Congruent free-evaporation limit of arsenides and phosphides

RESULT

A solid MX, with M a group III metal and X = As or P, evaporates into vacuum as M atoms and X₂ molecules. It loses equal numbers of M and X atoms when its metal pressure is

p_c = 2^(1/3) K^(2/3) (m_M/m_X2)^(1/6), with K = p_M p_X2^(1/2).

M-rich liquid droplets form when p_c exceeds p_L, the metal pressure over the M-rich liquidus at the same temperature.

CONVENTIONS AND COMMON PREMISES

• p_M and p_X2 are the pressures of the vapour that would be in equilibrium with the surface. In vacuum they label the state of the surface; no such gas has to be present.
• K belongs to MX(s) ⇌ M(g) + ½ X₂(g). The solid has activity 1 and pressures are not divided by a standard pressure, so K has the dimension pressure^(3/2).
• m_M is the mass of an M atom, m_X2 that of an X₂ molecule, k the Boltzmann constant and T the surface temperature.
• J_M and J_X2 count molecules leaving per area and time. One X₂ carries two X atoms.
• X₂ is the only pnictogen vapour, the vapours are ideal, all evaporation coefficients are 1, and nothing that leaves returns.
• The solid stays so close to the composition 1:1 that K depends on T alone. Within its narrow composition range, p_M rises with the M content up to p_L, where M-rich liquid appears. The X-rich edge of the range lies below both p_c and p_L.
• Interfaces are flat, and liquid forms as soon as p_M reaches p_L.

ROUTE 1: BALANCE OF FLUXES

Step 1, emission. Put the surface in equilibrium with its vapour. A species of mass m and pressure p has density p/(kT). Its Maxwell distribution gives a one-way mean

∫₀^∞ v √(m/(2πkT)) exp(−mv²/(2kT)) dv = √(kT/(2πm)).

The impinging flux is the product of the two:

J = p/√(2πmkT).

With unit coefficients every impinging molecule is taken up, so equilibrium requires the surface to emit the same flux. Without the vapour, a surface in the same state still emits it.

Step 2, equal atomic losses. The condition J_M = 2 J_X2 reads

p_M/√m_M = 2 p_X2/√m_X2, hence p_X2 = (p_M/2) √(m_X2/m_M).

Step 3, mass action. Squaring the definition of K and inserting step 2 gives

K² = p_M² p_X2 = (p_M³/2) √(m_X2/m_M),

p_M³ = 2K² √(m_M/m_X2).

The cube root is p_c.

Step 4, droplets. Away from the balance, p_X2 = K²/p_M², so the ratio of X to M atoms lost is

2J_X2/J_M = 2K² √(m_M/m_X2)/p_M³ = (p_c/p_M)³.

Below p_c the surface loses more X than M, becomes richer in M, and its p_M rises. Above p_c the reverse happens.

If p_c < p_L, this drift ends at p_c and no liquid appears. If p_c > p_L, the surface reaches p_L first. It still loses more X than M there, and the excess metal collects in M-rich liquid. Solid and liquid in equilibrium have the same p_M and p_X2, so with unit coefficients they emit the same fluxes. Whatever the droplet coverage, the excess of M over X atoms grows per area at the rate

2J_X2 − J_M = [p_L/√(2πm_M kT)] [(p_c/p_L)³ − 1].

ROUTE 2: MINIMUM OF THE MOLECULAR LOSS

This route starts from chemical potentials and finds the congruent state as the minimum of one function.

Step 1, emission from phase space. Let μ_M and μ_X be the chemical potentials per atom, so that an X₂ molecule has 2μ_X. A vapour species with chemical potential μ and internal partition function z has the phase-space density (z/h³) exp[(μ − q²/(2m))/(kT)], where q is the momentum. Integrating the normal velocity over the outgoing half of momentum space gives the flux; integrating over all momenta and multiplying by kT gives the pressure:

J = (z/h³) 2πm(kT)² exp(μ/(kT)),

p = (z/h³) kT (2πmkT)^(3/2) exp(μ/(kT)).

By detailed balance with unit coefficients, J is also the emission into vacuum.

Step 2, the constraint of the solid. The Gibbs energy per formula unit fixes μ_M + μ_X = g(T). With u = μ_M/(kT), the four quantities become

J_M = A exp(u), J_X2 = B exp(−2u),
p_M = a exp(u), p_X2 = b exp(−2u).

The factor exp(2g/(kT)) is contained in B and b. It follows that K² = p_M² p_X2 = a²b does not depend on u: mass action comes out as a consequence. Step 1 also gives

a/A = √(2πm_M kT), b/B = √(2πm_X2 kT).

Step 3, the function. Let R(u) = J_M + J_X2 be the number of molecules lost per area and time. Then

dR/du = A exp(u) − 2B exp(−2u) = J_M − 2J_X2.

The slope of R is the loss of M atoms minus the loss of X atoms. Congruent evaporation is therefore a stationary point of R. Since d²R/du² = A exp(u) + 4B exp(−2u) > 0, there is one such point, and it is the minimum.

Step 4, its position. A zero slope requires exp(3u) = 2B/A. Therefore

p_M³ = a³ exp(3u) = 2a³B/A = 2a²b (a/A)/(b/B) = 2K² √(m_M/m_X2),

and the cube root is again p_c. At this point R = (3/2) J_M.

Step 5, droplets. The excess of M over X atoms in the condensed phases grows at the rate −dR/du. A higher excess means a higher u, so the surface moves downhill on R. The liquid limits u to u_L, the value at which p_M = p_L. If p_c < p_L, the minimum lies inside the permitted range and is reached. If p_c > p_L, it lies beyond u_L. The slope at u_L is then negative, and the excess metal continues to grow as M-rich liquid.

WHAT EACH ROUTE ASSUMES

Both routes use the common premises, conservation of atoms, and the equality of emission and equilibrium impingement.

Route 1 further assumes the Maxwell velocity distribution and takes the law of mass action as given. It needs neither partition functions nor the Gibbs energy of the solid.

Route 2 assumes classical translation of the molecules, internal states independent of their velocity, and a fixed sum μ_M + μ_X. It needs neither the flux formula of route 1 nor mass action as an input. In return it shows that the congruent state has the smallest molecular loss of all surface states at the given T.

WORKED EXAMPLE: A MODEL ARSENIDE WAFER

The model has the atomic masses of In (114.818 amu) and As (74.9216 amu), with As₂ as X₂. Its pressures and enthalpies are assumed, so the results belong to the model and not to InAs.

At T₀ = 650 K, take K = P^(3/2) with an assumed P = 2 × 10⁻⁹ Pa, and an assumed liquidus pressure p_L = 3 × 10⁻⁹ Pa. The formula gives

p_c = 2.41 × 10⁻⁹ Pa.

This is below p_L, so the model wafer evaporates congruently and stays free of droplets. It loses 2.32 × 10⁹ M atoms per cm² and second, and as many X atoms.

Does the balance of atomic losses in route 1 fall at the minimum of the molecular loss R in route 2? The plot shows J_M, 2J_X2 and R against p_M for the model wafer at T₀ = 650 K, with the X-rich edge taken to lie below the plotted range and the right edge at p_L = 3 × 10⁻⁹ Pa. The two atomic losses cross at p_c, directly below the minimum of R, and this point is reached before liquid appears at p_L.

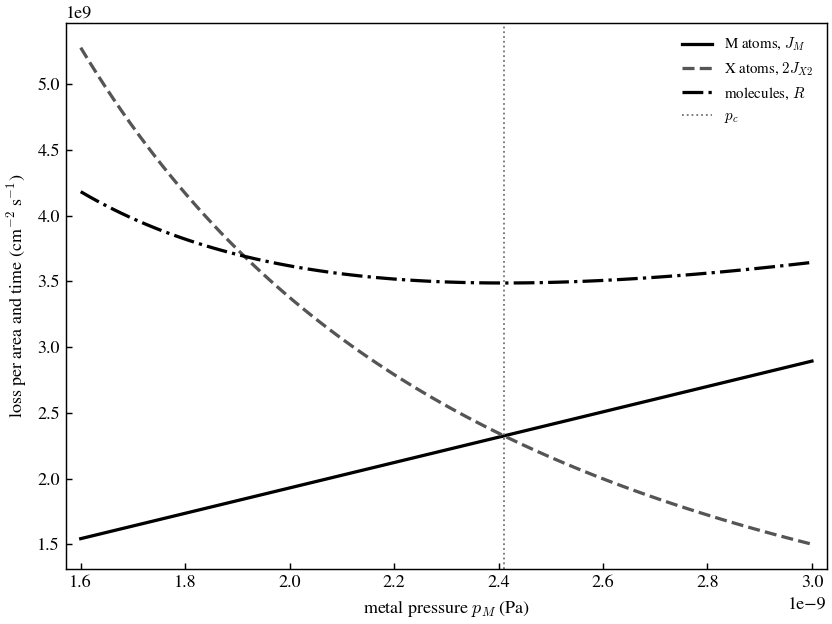

For other temperatures, assume constant enthalpies H_K = 4.2 eV for K and H_L = 2.4 eV for p_L:

K(T) = K(T₀) exp[(H_K/k)(1/T₀ − 1/T)],
p_L(T) = p_L(T₀) exp[(H_L/k)(1/T₀ − 1/T)].

Since p_c varies as K^(2/3), its effective enthalpy is 2H_K/3 = 2.80 eV. This exceeds H_L, so p_c overtakes p_L on heating. Setting p_c = p_L gives the limiting temperature T*:

1/T* = 1/T₀ − k ln[p_L(T₀)/p_c(T₀)]/(2H_K/3 − H_L),

T* = 670.5 K.

At 700 K the model has p_c = 8.57 × 10⁻⁸ Pa and p_L = 6.40 × 10⁻⁸ Pa. The limit is passed. With liquid present, the surface loses 2.40 X atoms per M atom, and the metal excess grows by 8.31 × 10¹⁰ atoms per cm² and second.